# Terrace coverage as a test of wetting symmetry

When the same block of a lamellar diblock wets both the substrate and the free surface, the relaxed film stands at whole multiples of the period $L_0$. If opposite blocks wet the two boundaries, the allowed heights become $0.5L_0$, $1.5L_0$, $2.5L_0$. On an unfamiliar substrate, which case applies? Volume conservation turns the question into one of area, worked out here for ideal, wide terraces with $L_0 = 30$ nm, typical of PS-b-PMMA.

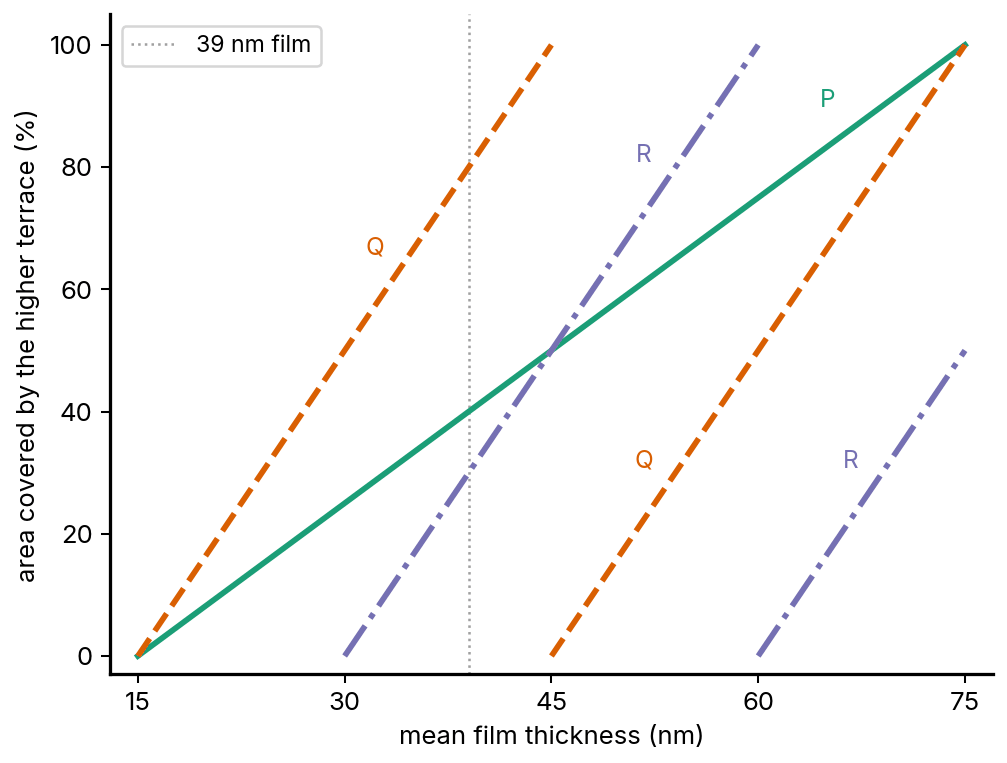

## What carries over, what shifts

R is symmetric wetting and Q antisymmetric, each with terraces at neighbouring allowed heights. Their branches are parallel because the slope is the reciprocal of the step height, and that step is $L_0$ in both. A profile across a terrace edge therefore cannot tell them apart.

What changes is the phase. Q is displaced from R by half a period, so where one film needs no terraces, the other is divided equally.

P is also antisymmetric, but skips an allowed height and pairs $0.5L_0$ with $2.5L_0$. Its gentler slope reveals the double step.

## A two-film experiment

**Film 1: 39 nm.** Measure the mean thickness before annealing, then map the terraces by AFM.

1. Use the step height to test for P. On the dotted line P lies only ten percentage points above R, a poor margin for coverage alone, but its step is 60 nm instead of 30 nm.
2. If the step is single, measure the area of the higher terrace, drawing the boundary at mid-height. Compare it with the dotted line's crossings of Q and R, which are half the film area apart. A thickness error of 1 nm moves either prediction by $1/30$, or 3.3 points; a true period of 31 nm lowers both by about 4 points. Neither error threatens the decision.

The map must show which terrace is higher. In an optical image of unknown contrast, high and low may be exchanged, and Q's reading then lands within ten points of R's. At 37.5 nm the exchange would turn one prediction exactly into the other.

**Film 2: 45 nm.** Anneal it in the same way. Antisymmetric wetting with neighbouring heights now predicts a film without terraces; symmetric wetting predicts the coverage at which R meets P. A flat film alone could simply have failed to relax, but terraces in film 1 would show that the annealing allows polymer to move sideways.

As an independent check, scratch film 1 down to the substrate. The lower terrace should stand near 15 nm for Q and 30 nm for R. Agreement between this height and the coverage would fix the wetting symmetry without any need to identify the block at the surface.